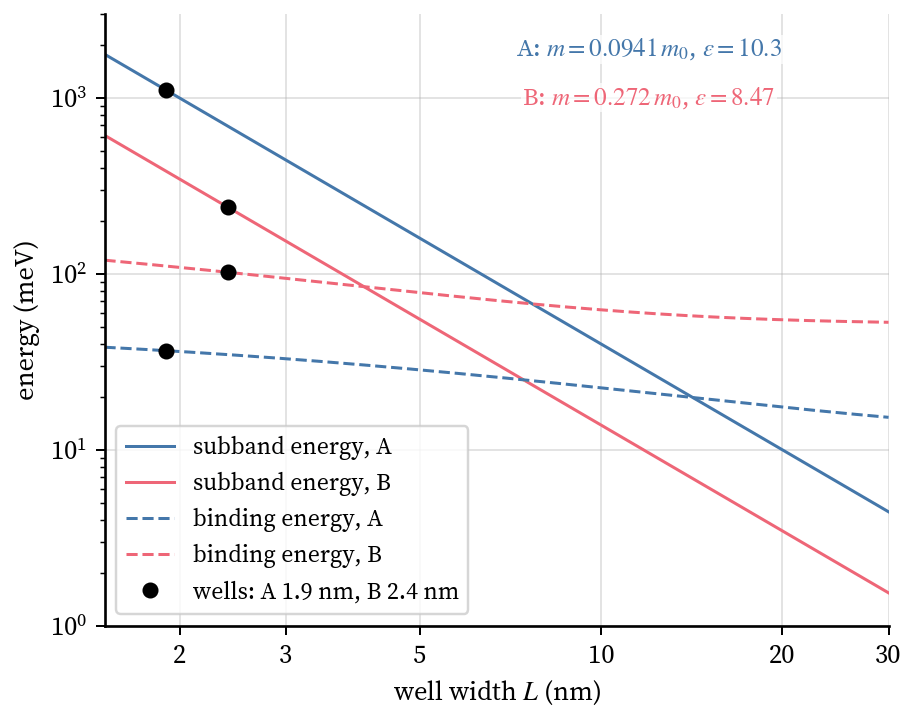

Start with an electron in a well of width $L$ with impenetrable walls. Half a wavelength must fit, so the subband energy is $\hbar^2\pi^2/2mL^2$. Hence the two solid lines are parallel with slope −2, the lighter mass lies higher, and the dielectric constant $\epsilon$ plays no part.

Now put a donor at the well's centre. Its binding energy, found variationally, is measured down from the subband edge. The natural units are the effective Rydberg $Ry^*\propto m/\epsilon^2$ (12.1 meV for A, 51.6 meV for B) and the effective Bohr radius $a^*\propto\epsilon/m$ (5.79 nm and 1.65 nm). Squeezing the orbit from three dimensions to two raises the binding from $1\,Ry^*$ to at most $4\,Ry^*$. That ceiling keeps the dashed curves shallow, while the solid lines fall by a factor of $20^2=400$ across the plot. Salmon flattens at the right because 30 nm is already 18 $a^*$ for B; for A it is only 5 $a^*$, and blue is still falling.

In these units both materials obey the same curves, so $L/a^*$ alone decides which energy wins. Check it: read the width where solid meets dashed in blue, then in salmon, and divide each by its own $a^*$. The quotients agree, at roughly 2.5. There the donor's attraction exactly cancels the confinement energy, and its ground level sits at the bottom of the well.

This sets the ranges:

- **Below about 0.6 $a^*$**, binding is less than a tenth of the subband energy. The black dots for A lie here.
- **Between**, both count. The dots for B lie here, although that well is only 0.5 nm wider.
- **Above about 10 $a^*$**, the subband energy is less than a tenth of the binding. Only B gets this far on the plot.

The far left needs caution: with finite barriers the electron leaks out, which lowers the subband energy and eventually weakens the binding in very narrow wells.

Timing: the calculation behind this took 0.1 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
